# Edge-ridge profile in a selectively grown stripe

A crystal growing in a long opening of a mask receives atoms in two ways: directly from the vapour onto its top face, and sideways across the two edges of the opening. A balance of these atoms gives the local growth rate across the stripe, and with it the height and shape of the ridges along the edges. Each question marked **Predict** is answered by the step that follows it.

## 1. Premises and conventions

The coordinate $x$ runs across the stripe. The centre is at $x=0$ and the edges are at $x=\pm w/2$. A prime denotes a derivative with respect to $x$, and a surface current is positive when it points towards increasing $x$.

1. **Geometry.** The stripe is infinitely long, and nothing varies along it. Its top face is treated as flat and of fixed width $w$. This describes the start of lateral overgrowth, before the crystal has spread over the mask.
2. **One limiting species.** Growth is limited by one mobile adsorbed species, the adatoms, with number $n(x,t)$ per unit area. Each incorporated adatom adds a volume $\Omega$ of solid.
3. **Direct deposition.** The vapour delivers $F>0$ adatoms per unit area and time, uniformly over the face and constantly in time.
4. **Diffusion.** Adatoms move by Fick's law with a constant diffusion coefficient $D$. Their current per unit length of stripe is $j=-Dn'$.
5. **Incorporation.** An adatom is incorporated with a constant probability $1/\tau$ per unit time, and none desorbs from the face. The local growth rate, in atoms per unit area and time, is $R=n/\tau$.
6. **Edge influx.** Across each edge a net number $J>0$ of adatoms enters the top face per unit edge length and time. This influx is prescribed, constant and equal on the two sides.
7. **Steady state.** The density $n$ does not change in time. Section 8 lifts this premise and derives the approach to the steady state.

The two supplies have different dimensions. The flux $F$ is counted per area and time, and the influx $J$ per length and time, so $J/F$ is a length.

## 2. The adatom balance

> **Predict.** Take a narrow band of the face between $x$ and $x+\Delta x$. Which processes change the number of adatoms in it? Does $J$ appear among them?

Per unit length of stripe the band holds $n\,\Delta x$ adatoms. It gains $j(x)$ through its left side and loses $j(x+\Delta x)$ through its right side. It gains $F\,\Delta x$ from the vapour and loses $(n/\tau)\,\Delta x$ to the crystal. To first order in $\Delta x$,

$$
\frac{\partial n}{\partial t}\,\Delta x=j(x)-j(x+\Delta x)+F\,\Delta x-\frac{n}{\tau}\,\Delta x .
$$

Divide by $\Delta x$ and let it tend to zero. The difference of currents becomes $-j'$, which equals $Dn''$ by premise 4:

$$
\frac{\partial n}{\partial t}=Dn''+F-\frac{n}{\tau}. \tag{1}
$$

The influx $J$ does not appear in (1), because an interior band does not touch an edge. It enters through the boundary conditions.

> **Predict.** Atoms flow inwards at both edges. What is the sign of $n'$ at the right edge, and what is it at the left edge?

At the left edge, inwards means towards increasing $x$, so $j(-w/2)=+J$. At the right edge, inwards means towards decreasing $x$, so $j(w/2)=-J$. With $j=-Dn'$ these conditions read

$$
Dn'(w/2)=+J,\qquad Dn'(-w/2)=-J. \tag{2}
$$

The density therefore rises towards each edge. Diffusion carries atoms down a gradient, and an inward current needs a density that falls in the inward direction.

## 3. The incorporation length

> **Predict.** Which length can be built from $D$ and $\tau$? What growth rate would you find without any edge influx?

The product $D\tau$ is an area. We define the incorporation length as

$$
s=\sqrt{D\tau}. \tag{3}
$$

Its meaning follows from the motion of one adatom on an unbounded face. After a time $t$ of diffusion its mean square displacement along $x$ is $2Dt$. By premise 5, the probability that it is incorporated between $t$ and $t+dt$ is $e^{-t/\tau}\,dt/\tau$. The mean square displacement at incorporation is thus

$$
\int_0^\infty 2Dt\,e^{-t/\tau}\,\frac{dt}{\tau}=2D\tau=2s^2 .
$$

For $J=0$, the constant density $n=F\tau$ satisfies (1) and (2), and the growth rate is $F$ everywhere. We therefore measure the effect of the edges by the **excess rate**

$$
u(x)=R(x)-F .
$$

Insert $n=\tau(F+u)$ into (1) and set the time derivative to zero. The diffusion term becomes $D\tau u''=s^2u''$, and the other two terms combine to $F-(F+u)=-u$. In (2), $Dn'$ becomes $s^2u'$. The steady problem is then

$$
s^2u''=u,\qquad s^2u'(\pm w/2)=\pm J. \tag{4}
$$

The flux $F$ has dropped out, so the excess rate is independent of direct deposition. The parameters $D$ and $\tau$ enter (4) through the single combination $s$.

## 4. Solving for the profile

> **Predict.** Write down the general solution of $s^2u''=u$. Which part of it survives when the two edges are fed equally?

The equation is linear and of second order, and $\cosh(x/s)$ and $\sinh(x/s)$ are two independent solutions. Its general solution is

$$
u=A\cosh(x/s)+B\sinh(x/s).
$$

Introduce the half-width in units of the incorporation length,

$$
a=\frac{w}{2s}.
$$

Differentiation gives $s^2u'=s\,[A\sinh(x/s)+B\cosh(x/s)]$. Since $\sinh$ is odd and $\cosh$ is even, the two boundary conditions become

$$
s\,(A\sinh a+B\cosh a)=J,
$$

$$
s\,(-A\sinh a+B\cosh a)=-J .
$$

Their sum is $2sB\cosh a=0$, so $B=0$. The symmetry of the profile is thus a consequence of the equal influxes. Their difference is $2sA\sinh a=2J$, so

$$
A=\frac{J}{s\sinh a}.
$$

Both constants are fixed, and the steady solution is unique. Adding $F$ to the excess gives the local growth rate:

$$
\boxed{\,R(x)=F+\frac{J}{s}\,\frac{\cosh(x/s)}{\sinh\!\big(w/(2s)\big)}\,},\qquad |x|\le \frac{w}{2}. \tag{5}
$$

The prefactor $J/s$ is a number per area and time, as a rate added to $F$ must be. The function $\cosh(x/s)$ is smallest at $x=0$ and increases with $|x|$. The stripe therefore grows most slowly at its centre and fastest at its two edges, where it builds up ridges.

## 5. Counting the atoms

> **Predict.** Without integrating, state the total incorporation rate per unit length of stripe. Can it depend on $s$?

In the steady state every atom that arrives is incorporated, because none desorbs. The vapour supplies $Fw$ and each edge supplies $J$, so the total must be $Fw+2J$. To check (5) against this count, use

$$
\int_{-w/2}^{w/2}\cosh(x/s)\,dx=2s\sinh a .
$$

This factor cancels the denominator $s\sinh a$ in (5) and leaves

$$
\int_{-w/2}^{w/2}R\,dx=Fw+2J,\qquad \bar R=F+\frac{2J}{w}, \tag{6}
$$

where $\bar R$ is the rate averaged over the width. The incorporation length decides where the atoms from the edges end up, but it does not change the mean rate. The share of the grown material that entered across the edges is $2J/(Fw+2J)$.

## 6. Edge against centre

> **Predict.** Double the influx $J$. What happens to the ratio of the excess at the edge to the excess at the centre? What happens to their difference?

Evaluate the excess in (5) at $x=0$ and at $x=\pm w/2$. With the subscripts $c$ for centre and $e$ for edge,

$$
u_c=\frac{J}{s\sinh a},\qquad u_e=\frac{J}{s}\coth a. \tag{7}
$$

Both are proportional to $J$, which cancels from their quotient:

$$
\boxed{\,\frac{u_e}{u_c}=\frac{R_e-F}{R_c-F}=\cosh\frac{w}{2s}\,}. \tag{8}
$$

The edge excess is larger than the centre excess by the factor $\cosh(w/(2s))$. This factor is set by the ratio of width to incorporation length, and doubling $J$ leaves it unchanged.

The difference of the two rates does double. From (7),

$$
R_e-R_c=\frac{J}{s}\,\frac{\cosh a-1}{\sinh a}.
$$

The half-angle identities $\cosh a-1=2\sinh^2(a/2)$ and $\sinh a=2\sinh(a/2)\cosh(a/2)$ reduce the last fraction to $\tanh(a/2)$, so

$$
R_e-R_c=\frac{J}{s}\tanh\frac{w}{4s}. \tag{9}
$$

At fixed $J$ and $w$, both $1/s$ and the hyperbolic tangent decrease as $s$ increases. A longer incorporation length therefore lowers the ridges, while by (6) the mean rate stays the same.

> **Predict.** Is the ratio of the total rates, $R_e/R_c$, also equal to $\cosh a$?

It is smaller, because the same $F$ is added to both excesses. Write $R_e=F+u_c\cosh a$ and $R_c=F+u_c$. Then

$$
\frac{R_e}{R_c}=1+(\cosh a-1)\,\frac{u_c}{F+u_c}. \tag{10}
$$

For $F>0$ the last fraction lies between 0 and 1, so $1<R_e/R_c<\cosh a$. The uniform contribution must be subtracted before (8) is applied.

## 7. Wide and narrow openings

> **Predict.** Make the opening much wider than $s$. What shape does one ridge take, and does its height keep increasing with $w$?

Let $d=w/2-x$ be the distance from the right edge, so that $w-d$ is the distance from the left edge. Write the hyperbolic functions in (5) as exponentials and divide numerator and denominator by $e^{a}$. Since $x/s-a=-d/s$ and $-x/s-a=-(w-d)/s$,

$$
u=\frac{J}{s}\,\frac{e^{-d/s}+e^{-(w-d)/s}}{1-e^{-w/s}}. \tag{11}
$$

The numerator contains one decaying exponential from each edge. Let $w\to\infty$ at fixed $d$ and $s$. The second exponential vanishes and the denominator tends to 1, which leaves

$$
u\to\frac{J}{s}\,e^{-d/s}. \tag{12}
$$

Each ridge becomes an exponential of decay length $s$. Its excess rate at the edge tends to the finite value $J/s$, and its integral over $d$ is $J$, the supply of one edge. At the centre, (11) gives $u_c=(2J/s)\,e^{-a}/(1-e^{-2a})$, which tends to zero. The ratio (8) increases without bound in a wide opening because the centre excess disappears, while the edge excess stays finite.

> **Predict.** Now make the opening much narrower than $s$. Use (6) to guess the leading value of the excess.

Put $\xi=2x/w$, which runs from $-1$ to $1$. Then $x/s=a\xi$ and $J/s=(2J/w)\,a$, so

$$
u=\frac{2J}{w}\,\frac{a\cosh(a\xi)}{\sinh a}.
$$

For small $a$ we have $\cosh(a\xi)=1+a^2\xi^2/2+O(a^4)$ and $a/\sinh a=1-a^2/6+O(a^4)$. Multiplying the two series gives

$$
u=\frac{2J}{w}\left[1+a^2\left(\frac{\xi^2}{2}-\frac16\right)+O(a^4)\right]. \tag{13}
$$

The leading term is the mean excess $2J/w$ of (6), spread evenly over the face. The next term is a parabola whose average over the width is zero. It gives $R_e-R_c\approx(2J/w)(a^2/2)=Jw/(4s^2)$, in agreement with the first term of the expansion of (9).

## 8. From rate to thickness

> **Predict.** Switch on both supplies at $t=0$, with no adatoms on the face. Is the approach to the steady state bounded by the lifetime $\tau$, or must you wait for diffusion across the whole width?

In this section $R(x)$ continues to denote the steady rate (5). Write the time-dependent density as $n=\tau R(x)+\delta(x,t)$. The steady part satisfies (1) and (2) with both supplies, so the deviation obeys

$$
\frac{\partial\delta}{\partial t}=D\delta''-\frac{\delta}{\tau},\qquad \delta'(\pm w/2,t)=0 .
$$

The substitution $\delta=e^{-t/\tau}\phi$ removes the last term and leaves $\partial\phi/\partial t=D\phi''$, the diffusion equation with reflecting ends. By the maximum principle for this equation, $\phi$ stays between its smallest and largest initial values. Initially $\phi=-\tau R(x)$, which lies between $-\tau R_e$ and $-\tau R_c$. Hence

$$
-\tau R_e\,e^{-t/\tau}\le\delta(x,t)<0 .
$$

The deviation is bounded by an exponential with the time constant $\tau$, whatever the width.

By premises 2 and 5, the thickness grown up to time $t$ is $\Omega/\tau$ times the time integral of $n$. The steady part contributes $\Omega R(x)t$. The deviation subtracts at most $\Omega R_e\tau$, because the integral of $e^{-t/\tau}$ from zero to any time is less than $\tau$. Relative to $\Omega R(x)t$, this shortfall is at most $(R_e/R_c)(\tau/t)$. When that bound is small, the thickness is

$$
h(x,t)=\Omega R(x)\,t=h_0+\frac{\Omega Jt}{s}\,\frac{\cosh(x/s)}{\sinh a},\qquad h_0=\Omega Ft. \tag{14}
$$

> **Predict.** The ridges make the face less flat as they grow. Where is the slope greatest, and does its greatest value depend on $w$?

Differentiating (14) gives

$$
h'=\frac{\Omega Jt}{s^2}\,\frac{\sinh(x/s)}{\sinh a},\qquad |h'|_{\max}=\frac{\Omega Jt}{s^2}. \tag{15}
$$

The slope is steepest at the edges, where the boundary condition fixes it independently of $w$. A path along the surface has the length element $\sqrt{1+h'^2}\,dx$, which premise 1 replaces by $dx$. We therefore require small slopes. Together with the bound on the start-up shortfall, this gives the interval in which we use (14):

$$
\frac{R_e}{R_c}\,\tau\ll t\ll\frac{s^2}{\Omega J}. \tag{16}
$$

## 9. Reading the parameters from a profile

> **Predict.** You know $w$, the edge thickness $h_e$, the centre thickness $h_c$ and the direct contribution $h_0$. How do you obtain $s$ without knowing $J$?

By (14), each excess thickness is the excess rate multiplied by the same factor $\Omega t$. Equation (8) then holds for excess thicknesses as well, and inverting it gives

$$
s=\frac{w}{2\operatorname{arcosh}\big[(h_e-h_0)/(h_c-h_0)\big]}. \tag{17}
$$

The influx follows from (7) and the identity $\coth^2a-1/\sinh^2a=1$:

$$
\Omega Jt=s\sqrt{(h_e-h_0)^2-(h_c-h_0)^2}. \tag{18}
$$

If $h_0$ is unknown, a third thickness takes its place. Let $h_q$ be the thickness at $x=w/4$, halfway between centre and edge. Differences of thickness do not contain $h_0$, and their quotient does not contain $J$:

$$
Q=\frac{h_e-h_c}{h_q-h_c}=\frac{\cosh a-1}{\cosh(a/2)-1}.
$$

The numerator equals $2[\cosh^2(a/2)-1]$. Cancelling the factor $\cosh(a/2)-1$ leaves $Q=2[\cosh(a/2)+1]=4\cosh^2(a/4)$. With $s=w/(2a)$ this gives

$$
s=\frac{w}{8\operatorname{arcosh}\big(\sqrt{Q}/2\big)}. \tag{19}
$$

## 10. Numerical illustration: a GaN stripe at the start of lateral overgrowth

Take a model GaN stripe in which gallium is the limiting species and nitrogen is supplied in excess, so that $\Omega$ is the volume of one GaN formula unit. The opening is 10 µm wide and the growth time is 200 s. The following four values are assumed parameters, and the results belong to this model:

- incorporation length $s$: 2 µm;
- adatom lifetime $\tau$: 0.01 s;
- direct growth velocity $\Omega F$: 0.3 nm/s;
- ratio $J/F$ of the two supplies: 3 µm.

No separate value of $\Omega$ is needed, since $\Omega J=(\Omega F)(J/F)$. The reduced half-width is $a=$ 2.50. Direct deposition contributes $h_0=$ 60.0 nm, and the thickness scale of the ridges is $\Omega Jt/s=$ 90.0 nm.

> **Predict.** For this stripe $\cosh a=$ 6.13. Will the edge be that many times as thick as the centre?

Equation (14) gives the following profile, which is the same on the two halves of the stripe.

| Position $2x/w$ | Excess $h-h_0$ (nm) | Thickness $h$ (nm) |
|---|---|---|
| 0 (centre) | 14.9 | 74.9 |
| 1/4 | 17.9 | 77.9 |
| 1/2 | 28.1 | 88.1 |
| 3/4 | 49.6 | 109.6 |
| 1 (edge) | 91.2 | 151.2 |

The edge excess is 6.13 times the centre excess, as (8) requires. The ratio of the total thicknesses is smaller, 2.02, as (10) requires. By (9), each ridge stands 76.3 nm above the centre. By (6), the mean thickness is 96.0 nm, and 37.5 % of the material entered across the edges.

The position $x$ runs from edge to edge in the plot of the thickness (14), drawn for $s=$ 2 µm and for half and twice that length, with the same two supplies, $w=$ 10 µm and $t=$ 200 s. The shortest incorporation length gives high, narrow ridges and leaves the centre close to $h_0=$ 60.0 nm. A longer one lowers the ridges and raises the centre, while all three profiles have the same mean thickness of 96.0 nm, as (6) requires.

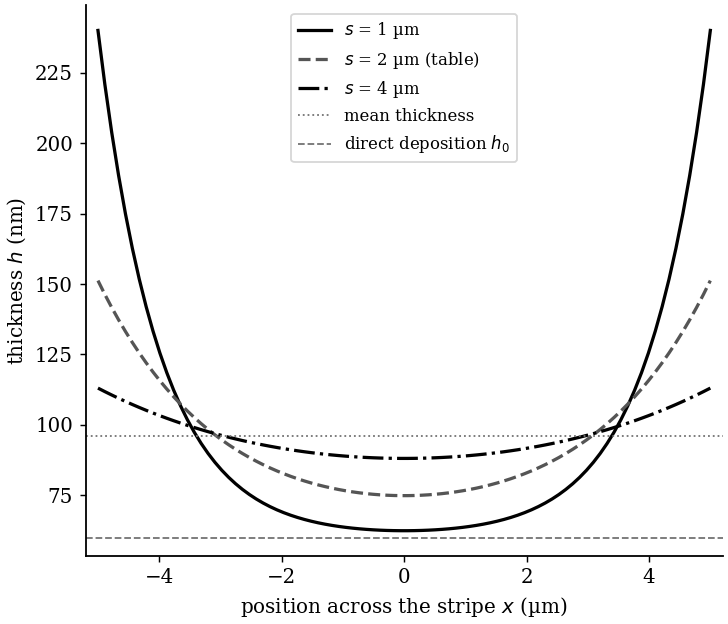

The growth time lies inside the interval (16), whose lower and upper scales are 0.020 s and 4400 s. The start-up shortfall in thickness is at most 0.0076 nm, and the steepest slope is 0.045.

> **Predict.** Treat the table as a set of readings. If you forget to subtract $h_0$ in (17), will the inferred incorporation length be too long or too short?

With the subtraction, (17) returns $s=$ 2 µm. The three-point quotient is $Q=$ 5.78, and (19) returns the same length without any use of $h_0$. Without the subtraction, the argument of the inverse hyperbolic cosine in (17) is too small and the inferred length is too long: 3.76 µm in place of 2 µm.